# Collection of an injected electron between two junctions

An aggressor row that switches off releases electrons into the p-type body beside its channel. Each of them ends at the aggressor-side sink, at the junction of a victim cell, or by recombination. The five problems below derive the probability of the second fate and apply it to a release point at one tenth of the gap.

**Model and conventions**

- The body between the two junctions is field-free and uniform, and motion counts along one axis. The sink lies at $0$, the victim junction at $d$, and the release point at $x$, with $0<x<d$.
- Both junction planes absorb: an electron that reaches one is collected there and does not return.
- Electrons move independently, with diffusion coefficient $D$ and lifetime $\tau$. The diffusion length is $L=\sqrt{D\tau}$.
- $P(x)$ is the probability that the electron reaches the victim before it reaches the sink or recombines.

## Problem 1: Electron on a lattice

Divide the gap into $N$ steps of length $a=d/N$. In each time step the electron recombines with probability $r$, where $0<r<1$. Otherwise it hops one site left or right with equal probability. Find the probability $p_j$ that an electron starting at site $j$ reaches site $N$ before site $0$ and before recombining.

**Solution.** Condition on the first time step. The electron survives it with probability $1-r$ and then starts afresh from a neighbouring site:

$$p_j=\frac{1-r}{2}\left(p_{j-1}+p_{j+1}\right),\qquad p_0=0,\quad p_N=1 .$$

The trial form $p_j=e^{\pm j\theta}$ solves this recurrence if

$$\cosh\theta=\frac{1}{1-r},\qquad \theta>0 .$$

The general solution is $Ae^{j\theta}+Be^{-j\theta}$. The condition at site $0$ gives $B=-A$, so $p_j$ is proportional to $\sinh(j\theta)$. The condition at site $N$ fixes the factor:

$$p_j=\frac{\sinh(j\theta)}{\sinh(N\theta)} .$$

## Problem 2: From hops to diffusion

Let the time step be $\Delta t$, with $r=\Delta t/\tau$ and $D=a^2/(2\Delta t)$. Take $a\to0$ at fixed $D$, $\tau$, $d$ and $x=ja$. Find $P(x)$.

**Solution.** Eliminating $\Delta t$ gives

$$r=\frac{a^2}{2D\tau}=\frac{a^2}{2L^2}.$$

From Problem 1 and the identity $\cosh\theta-1=2\sinh^2(\theta/2)$,

$$2\sinh^2\frac{\theta}{2}=\frac{r}{1-r}
\quad\Longrightarrow\quad
\sinh\frac{\theta}{2}=\frac{a}{2L\sqrt{1-r}} .$$

As $a\to0$, both $r$ and $\theta$ vanish, and $\sinh(\theta/2)$ divided by $\theta/2$ tends to 1. Hence $\theta/a\to1/L$. The arguments in $p_j$ become

$$j\theta=x\,\frac{\theta}{a}\to\frac{x}{L},\qquad N\theta=d\,\frac{\theta}{a}\to\frac{d}{L},$$

and therefore

$$\boxed{P(x)=\frac{\sinh(x/L)}{\sinh(d/L)}}$$

This function satisfies $P''=P/L^2$ with $P(0)=0$ and $P(d)=1$. The distance in the numerator is measured from the sink, so a release point nearer the victim has a larger $P$.

## Problem 3: Where the other electrons go

Release electrons at $x$ at a steady mean rate $G$. Find the steady excess density $n(y)$ per unit length, and from it the fractions collected by the victim, collected by the sink, and lost to recombination.

**Solution.** Away from the release point, diffusion balances recombination: $Dn''=n/\tau$, or $n''=n/L^2$. The absorbing planes require $n(0)=n(d)=0$. At $y=x$ the density is continuous, and the fluxes leaving to the two sides add to $G$:

$$D\left[n'(x^-)-n'(x^+)\right]=G .$$

The density that meets these conditions is

$$n(y)=\frac{GL}{D\sinh(d/L)}
\begin{cases}
\sinh(y/L)\,\sinh((d-x)/L), & y\le x,\\
\sinh(x/L)\,\sinh((d-y)/L), & y\ge x.
\end{cases}$$

Its two slopes at $x$ combine through the addition theorem for $\sinh(d/L)$, which gives the required jump.

The fraction reaching the victim is the flux at $d$ divided by $G$:

$$P_\mathrm{v}=-\frac{D\,n'(d)}{G}=\frac{\sinh(x/L)}{\sinh(d/L)} .$$

This agrees with Problem 2. The flux into the sink gives

$$P_\mathrm{s}=\frac{D\,n'(0)}{G}=\frac{\sinh((d-x)/L)}{\sinh(d/L)} .$$

Integrating the recombination rate $n/\tau$ over the gap and dividing by $G$ gives the remaining fraction:

$$P_\mathrm{r}=\frac{1}{G\tau}\int_0^d n\,dy
=1-\frac{\cosh((d/2-x)/L)}{\cosh(d/(2L))} .$$

The three fractions add to 1.

## Problem 4: Long diffusion length

Find the limit of $P$ for $L\gg d$ and its leading correction. Show that the limiting value is an upper bound for every finite $L$.

**Solution.** Set $s=x/d$ and $u=d/L$, so that $P=\sinh(su)/\sinh u$ with $0<s<1$. Expanding numerator and denominator for small $u$,

$$P=s\,\frac{1+s^2u^2/6+\dots}{1+u^2/6+\dots}
=s\left[1-\frac{(1-s^2)u^2}{6}+O(u^4)\right].$$

In the original variables,

$$P=\frac{x}{d}\left[1-\frac{d^2-x^2}{6L^2}+O\!\left(\frac{d^4}{L^4}\right)\right]\to\frac{x}{d}.$$

For the bound, differentiate the logarithm at fixed $s$:

$$u\,\frac{d\ln P}{du}=su\coth(su)-u\coth u .$$

The function $z\coth z$ increases for $z>0$, because

$$\frac{d}{dz}(z\coth z)=\frac{\sinh(2z)-2z}{2\sinh^2z}>0 .$$

Since $su<u$, the logarithmic derivative of $P$ is negative. Thus $P$ falls as $u$ grows, which means that it rises with $L$ at fixed $x$ and $d$. It approaches $x/d$ from below, so $P<x/d$ for every finite $L$.

## Problem 5: Release at one tenth of the gap

An electron is released beside the aggressor channel at $x=d/10$. The model gap has an assumed width $d=$ 100 nm. Compare the assumed diffusion lengths 1000 nm, 100 nm and 50 nm.

Then estimate the disturbance of a victim cell for the longest of them. The cell has an assumed constant storage capacitance $C=$ 10 fF and stores a high level on its n-type node. Each aggressor cycle releases an assumed mean number $\nu=$ 0.2 of electrons at $x$. How many cycles lower the node voltage by an assumed $\Delta V=$ 0.1 V on average, if collection of these electrons is the sole change of its charge?

**Solution.** With $x=d/10$ the collection probability is

$$P=\frac{\sinh(d/(10L))}{\sinh(d/L)} .$$

This and the other two fractions from Problem 3 give:

| $L$ (nm) | victim $P_\mathrm{v}$ | sink $P_\mathrm{s}$ | recombined $P_\mathrm{r}$ |
|---:|---:|---:|---:|
| 1000 | 0.09984 | 0.89972 | 0.00045 |
| 100 | 0.08523 | 0.87348 | 0.04128 |
| 50 | 0.05551 | 0.81122 | 0.13327 |

For the longest $L$, the victim's share lies 0.165 % below the limiting value $x/d=1/10$. The leading correction from Problem 4 predicts a deficit of 0.165 %.

The diffusion length $L$ is varied in the plot of the victim's share $P$, with the gap $d=$ 100 nm and the release point $x=d/10$ held fixed. The full result rises with $L$ and approaches the limit $x/d$ from below. The leading correction merges with it at long $L$ but falls well below it at the short end.

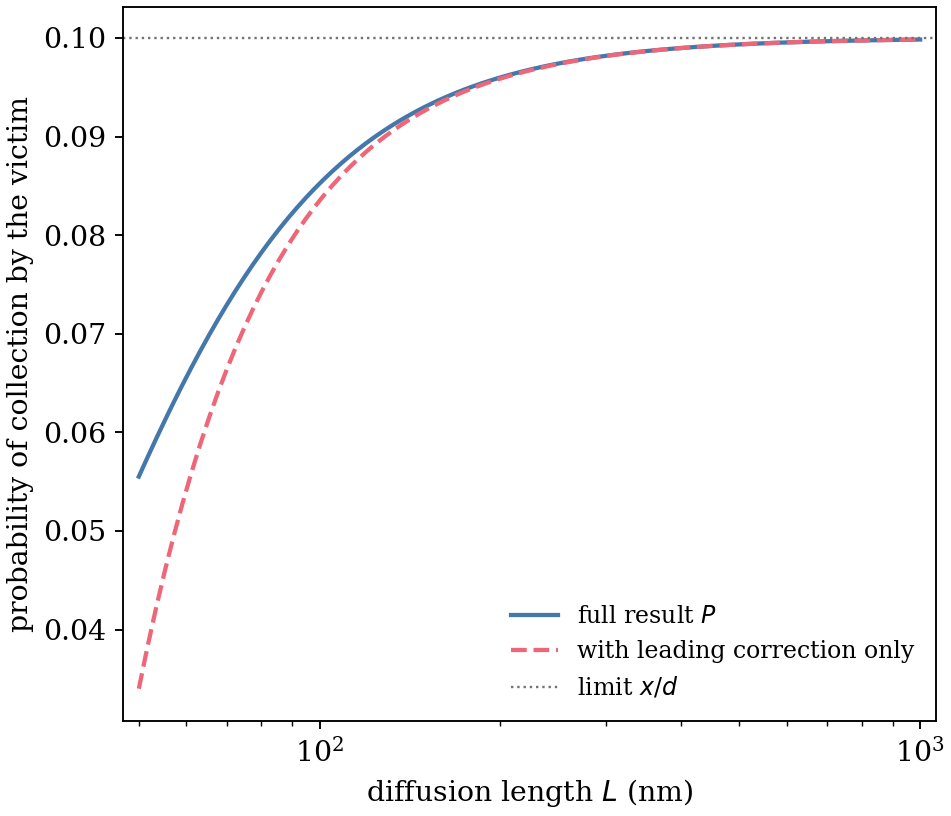

Each collected electron carries charge $-q$, with $q>0$ the elementary charge, and lowers the node voltage by $q/C$. The required number of collected electrons is

$$\frac{C\,\Delta V}{q}=\text{6242} .$$

After $M$ cycles the mean number collected is $M\nu P$. Equating the two numbers gives

$$M=\frac{C\,\Delta V}{q\,\nu P}=\text{3.126 × 10⁵} .$$

The bound $P<1/10$ also sets a floor that needs no value of $L$:

$$M>\frac{10\,C\,\Delta V}{q\,\nu}=\text{3.121 × 10⁵} .$$

For this model cell and release point, a finite diffusion length therefore raises the required number of cycles above that floor.